\section*{Conventions}

A flat silicon face carries a uniform chemical oxide of thickness $x(t)\ge 0$, and $t$ is the time in the bath. Growth and dissolution are both stated as oxide thickness per unit time. The premises are:
\begin{itemize}
\item The bath oxidises silicon beneath the film at the rate $k\,e^{-x/L}$. Here $k$ is the rate at $x=0$, and $L$ is the thickness over which the rate falls by a factor $e$.
\item The bath dissolves the film at the rate $R$, independent of $x$.
\item $k$, $L$ and $R$ are positive and constant in time, with $k>R$.
\end{itemize}

\section*{Problem 1. The steady film}

Write the balance for $x$. Find the steady thickness $x_s$, show that the film moves towards it from either side, and find its shift when $R$ doubles at fixed $k$ and $L$.

\paragraph{Solution.}
Thickness gained minus thickness lost gives
\begin{equation}
\frac{dx}{dt}=k\,e^{-x/L}-R .
\label{eq:balance}
\end{equation}
Setting the right side to zero gives $e^{x_s/L}=k/R$, hence
\begin{equation}
x_s=L\ln\frac{k}{R}.
\label{eq:steady}
\end{equation}
Since $k>R$, $x_s$ is positive. The right side of \eqref{eq:balance} falls strictly with $x$, so this zero is unique. The rate is positive for $x<x_s$ and negative for $x>x_s$: a thin film grows and a thick film thins.

Replacing $R$ by $2R$ changes the steady thickness by
\begin{equation}
L\ln\frac{k}{2R}-L\ln\frac{k}{R}=-L\ln 2 ,
\label{eq:double}
\end{equation}
provided that $k>2R$. The shift does not depend on the initial ratio $k/R$.

\section*{Problem 2. The film at any time}

Solve \eqref{eq:balance} for $x(0)=x_0\ge 0$. Check that $x$ stays non-negative, and take the limit of a bath that does not dissolve oxide.

\paragraph{Solution.}
Let $u=e^{x/L}$. Then
\begin{equation}
\frac{du}{dt}=\frac{u}{L}\frac{dx}{dt}
=\frac{u}{L}\left(\frac{k}{u}-R\right)
=\frac{k-Ru}{L}.
\label{eq:linear}
\end{equation}
The equation is linear in $u$. The difference $w=u-k/R$ obeys $dw/dt=-(R/L)\,w$, so $w$ decays as $e^{-Rt/L}$. Restoring $u$ gives
\begin{equation}
e^{x/L}=\frac{k}{R}+\left(e^{x_0/L}-\frac{k}{R}\right)e^{-Rt/L}.
\label{eq:solution}
\end{equation}

At $t=0$ the right side is $e^{x_0/L}$. As $t\to\infty$ it tends to $k/R$, which is the steady film of \eqref{eq:steady}. At any time between, it is a weighted mean of $e^{x_0/L}$ and $k/R$, with weights $e^{-Rt/L}$ and $1-e^{-Rt/L}$. Both values are at least 1, so $x\ge 0$.

For $R\to 0$ at fixed $t$, $(1-e^{-Rt/L})/R\to t/L$. Equation \eqref{eq:solution} becomes
\begin{equation}
x=L\ln\left(e^{x_0/L}+\frac{kt}{L}\right).
\label{eq:log}
\end{equation}
Without dissolution the film grows logarithmically and without bound. A positive $R$ gives it a finite limit.

\section*{Problem 3. The relaxation time}

Let $y=x-x_s$ be the departure from the steady film, with $y(0)=y_0$. Find its time constant, first for small $y$ and then for late times after any start.

\paragraph{Solution.}
Since $k\,e^{-x_s/L}=R$, the balance becomes
\begin{equation}
\frac{dy}{dt}=R\left(e^{-y/L}-1\right).
\label{eq:y}
\end{equation}
To first order in $y/L$ this is $dy/dt=-(R/L)\,y$. The time constant is
\begin{equation}
\tau=\frac{L}{R}.
\label{eq:tau}
\end{equation}

For a departure of any size, divide \eqref{eq:solution} by $k/R=e^{x_s/L}$:
\begin{equation}
e^{y/L}-1=\left(e^{y_0/L}-1\right)e^{-t/\tau}.
\label{eq:departure}
\end{equation}
At late times the right side is small, and $\ln(1+z)\to z$ gives
\begin{equation}
y\to L\left(e^{y_0/L}-1\right)e^{-t/\tau}.
\label{eq:late}
\end{equation}
The same $\tau$ governs late times for every start. The growth constant $k$ sets where the film settles but does not enter $\tau$.

The amplitude in \eqref{eq:late} depends on the side of the start. Because $e^z>1+z$ for $z\ne 0$, it exceeds $y_0$ for a thick start. For a thin start its magnitude is below both $|y_0|$ and $L$.

\section*{Problem 4. Thinning against growth}

One film starts at $x_s+a$ and thins to $x_s+b$. Another starts at $x_s-a$ and grows to $x_s-b$. Here $0<b<a\le x_s$. Find both times and their difference.

\paragraph{Solution.}
Solve \eqref{eq:departure} for $t$, with $y_0=\pm a$ and $y=\pm b$:
\begin{equation}
t_{\rm thin}=\tau\ln\frac{e^{a/L}-1}{e^{b/L}-1},
\qquad
t_{\rm grow}=\tau\ln\frac{1-e^{-a/L}}{1-e^{-b/L}}.
\label{eq:times}
\end{equation}
The factorisation $e^{a/L}-1=e^{a/L}(1-e^{-a/L})$, and the same for $b$, gives
\begin{equation}
t_{\rm thin}-t_{\rm grow}=\tau\,\frac{a-b}{L}=\frac{a-b}{R}.
\label{eq:difference}
\end{equation}
The difference is the time in which dissolution alone would remove the thickness $a-b$. Thinning takes longer than that because oxidation continues under the film.

The formula for $t_{\rm thin}$ holds for any $a>b>0$, since a thick start has no upper limit in the model. The bound $a\le x_s$ is needed for growth, where the starting thickness must not be negative.

\section*{Problem 5. Silicon consumed}

Let $n_{\rm Si}$ and $n_{\rm ox}$ be the numbers of silicon atoms per volume in silicon and in the oxide, and let $\beta=n_{\rm ox}/n_{\rm Si}$. All silicon leaves the crystal by becoming oxide first. Find the depth $s(t)$ of silicon consumed, with $s(0)=0$, and its late rate.

\paragraph{Solution.}
An oxide layer of thickness $h$ contains the atoms of a silicon layer of thickness $\beta h$. Growth therefore consumes silicon at the rate
\begin{equation}
\frac{ds}{dt}=\beta k\,e^{-x/L}
=\beta\left(\frac{dx}{dt}+R\right),
\label{eq:srate}
\end{equation}
where the second form uses \eqref{eq:balance}. Integration gives
\begin{equation}
s(t)=\beta\left[x(t)-x_0+Rt\right].
\label{eq:silicon}
\end{equation}
The first two terms count the change in silicon stored in the film, and the last counts silicon carried into the bath. Once $x$ has settled, $ds/dt=\beta R$: a film of constant thickness still consumes silicon at a constant rate.

\section*{Problem 6. A change of bath temperature}

Let $k$ and $R$ follow Arrhenius laws with activation energies $E_k$ and $E_R$, and let $L$ be independent of temperature. Compare the steady film and relaxation time at $T$ with those at $T_0$, with $k>R$ at both temperatures.

\paragraph{Solution.}
Define
\begin{equation}
\Delta=\frac{1}{k_{\rm B}}\left(\frac1T-\frac1{T_0}\right).
\label{eq:delta}
\end{equation}
Then $k(T)=k(T_0)e^{-E_k\Delta}$ and $R(T)=R(T_0)e^{-E_R\Delta}$. Insert these in \eqref{eq:steady} and \eqref{eq:tau}:
\begin{equation}
x_s(T)-x_s(T_0)=L(E_R-E_k)\Delta,
\qquad
\frac{\tau(T)}{\tau(T_0)}=e^{E_R\Delta}.
\label{eq:temperature}
\end{equation}
Cooling makes $\Delta$ positive. The steady film then thickens if $E_R>E_k$ and thins if $E_R<E_k$. For positive $E_R$, cooling lengthens the relaxation in either case.

\section*{Problem 7. Si(100) in ammonia--peroxide--water}

A Si(100) wafer lies in a 1:1:5 mixture, by volume, of ammonia solution, hydrogen peroxide solution and water at 70 $^\circ$C. The model takes these assumed parameters at that temperature:
\begin{itemize}
\item $k=$ 0.3 nm/s, $R=$ 0.003 nm/s and $L=$ 0.15 nm;
\item silicon ratio $\beta=$ 0.45;
\item activation energies $E_k=$ 0.4 eV and $E_R=$ 0.6 eV.
\end{itemize}
The crystal face and the mixture enter through these parameters, so the results below are those of the model.

Find:
\begin{enumerate}
\item the steady film, its relaxation time and the effect of doubling $R$;
\item the thickness over time for a bare wafer and for one that enters with 1.5 nm of the same oxide;
\item the time each wafer needs to come within 0.03 nm of the steady film;
\item the silicon consumed from the bare wafer in 600 s;
\item the steady film and relaxation time at 60 $^\circ$C.
\end{enumerate}

\paragraph{Solution.}
\textbf{1.} The ratio $k/R$ is 100. Equations \eqref{eq:steady} and \eqref{eq:tau} give
\begin{equation}
x_s=L\ln\frac{k}{R},\qquad \tau=\frac{L}{R},
\end{equation}
with the values $x_s=$ 0.691 nm and $\tau=$ 50 s. By \eqref{eq:double}, doubling $R$ at fixed $k$ and $L$ thins the steady film by 0.104 nm and halves $\tau$.

\textbf{2.} Equation \eqref{eq:solution}, with $x_0=0$ and with $x_0=$ 1.5 nm, gives:

\begin{center}
\begin{tabular}{ccc}
\hline
$t$ (s) & bare start, $x$ (nm) & oxidised start, $x$ (nm)\\
\hline
30 & 0.573 & 1.41\\
60 & 0.638 & 1.32\\
120 & 0.677 & 1.15\\
300 & 0.690 & 0.756\\
\hline
\end{tabular}
\end{center}

The first column of thicknesses rises towards $x_s$, and the second falls towards it.

Equation \eqref{eq:solution} is plotted for both starts against time on a logarithmic axis, with $k=$ 0.3 nm/s, $R=$ 0.003 nm/s and $L=$ 0.15 nm held fixed. The bare wafer gains most of its film while the oxidised one has thinned only slightly. Both curves settle at $x_s$, the one from the oxidised start later.

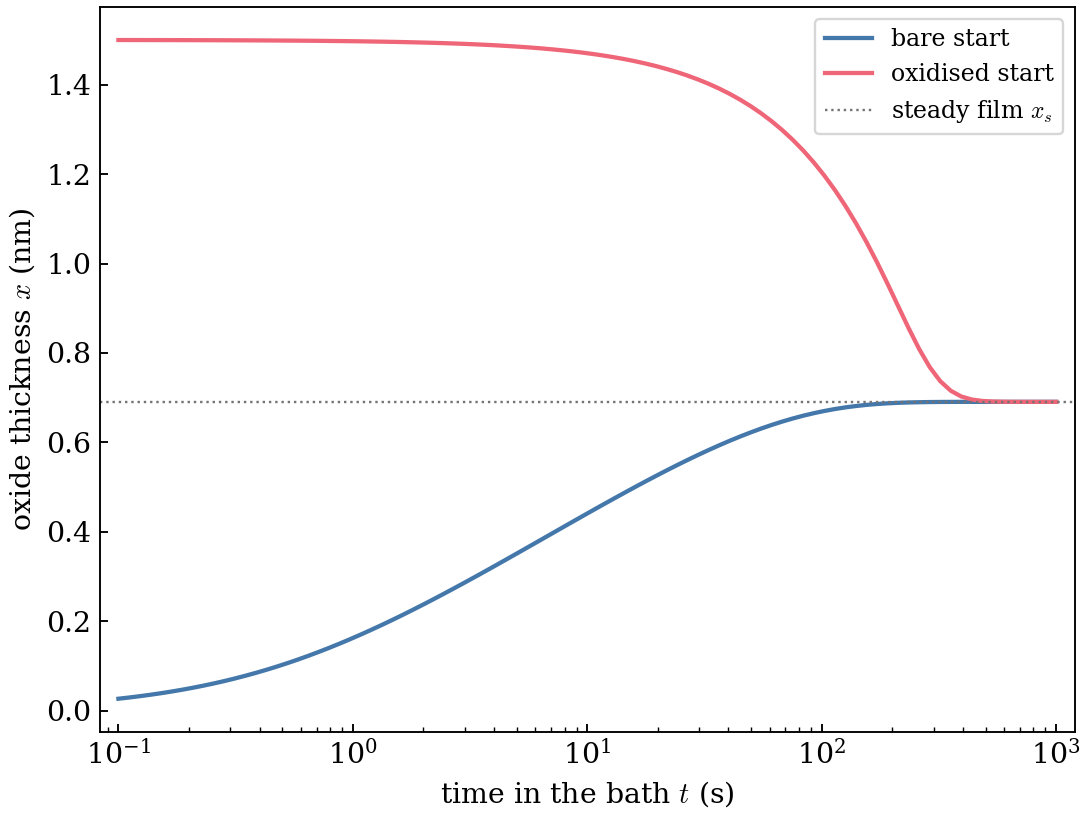

\textbf{3.} For the bare wafer, put $a=x_s$ and $b=$ 0.03 nm in $t_{\rm grow}$ of \eqref{eq:times}. The result is 84.9 s. For the oxidised wafer, put $a=x_0-x_s$ and the same $b$ in $t_{\rm thin}$. The result is 345 s. Dissolution alone would remove the same thickness $a-b$ in 260 s; continuing oxidation accounts for the remainder.

\textbf{4.} After 600 s the initially bare wafer carries 0.691 nm of oxide. Equation \eqref{eq:silicon} gives a consumed silicon depth of 1.12 nm. Of this, $\beta x$ accounts for 0.311 nm held in the film, and $\beta Rt$ for 0.810 nm dissolved in the bath.

\textbf{5.} Convert both temperatures to kelvin by adding 273.15 to the Celsius values: $T_0=$ 343.15 K and $T=$ 333.15 K. Equation \eqref{eq:temperature} then gives a steady film of 0.721 nm and a relaxation time of 91.9 s. The cooler bath leaves a thicker film because the assumed $E_R$ exceeds the assumed $E_k$, and it reaches that film more slowly because $R$ is smaller.